# Lowering η doesn't push the false level deeper

You read the green region from top to bottom, as if a smaller threshold $\eta$ gave a more negative energy. But its dividing lines are vertical: at a fixed cutoff, moving down changes nothing. The threshold is a switch, and the cutoff sets the depth.

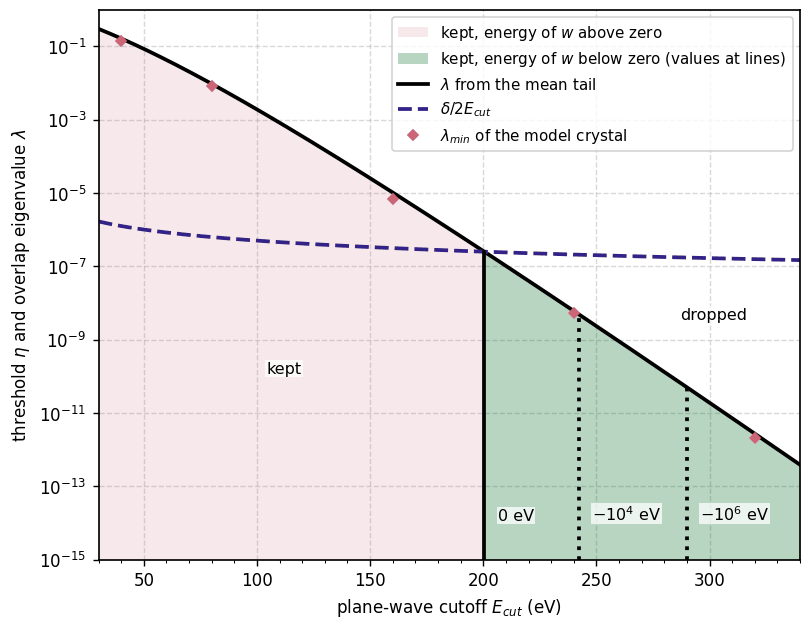

The basis here mixes plane waves with Gaussian d orbitals in a model crystal. As the cutoff rises, the plane waves nearly reproduce the orbitals. The normalized difference, $w$, then has a tiny overlap eigenvalue $\lambda$. The algorithm keeps $w$ if $\lambda>\eta$.

Normalizing $w$ divides by a small number, which also magnifies errors. If the orbitals' diagonal energies are too low by $\delta=10^{-4}$ eV, then

$$E_w\approx E_{cut}-\frac{\delta}{2\lambda}.$$

Test this at the two dotted lines: read $\lambda$ where each meets the black curve. From the first to the second it falls by about two decades, so the false energy becomes about 100 times deeper.

To choose one $\eta$ for all these cutoffs, find the height where the black and dashed curves cross. A horizontal line above it never enters green. Stay well above, because $w$ is already far too low just left of the crossing. The price is that dropping $w$ also discards the orbital detail the plane waves lack.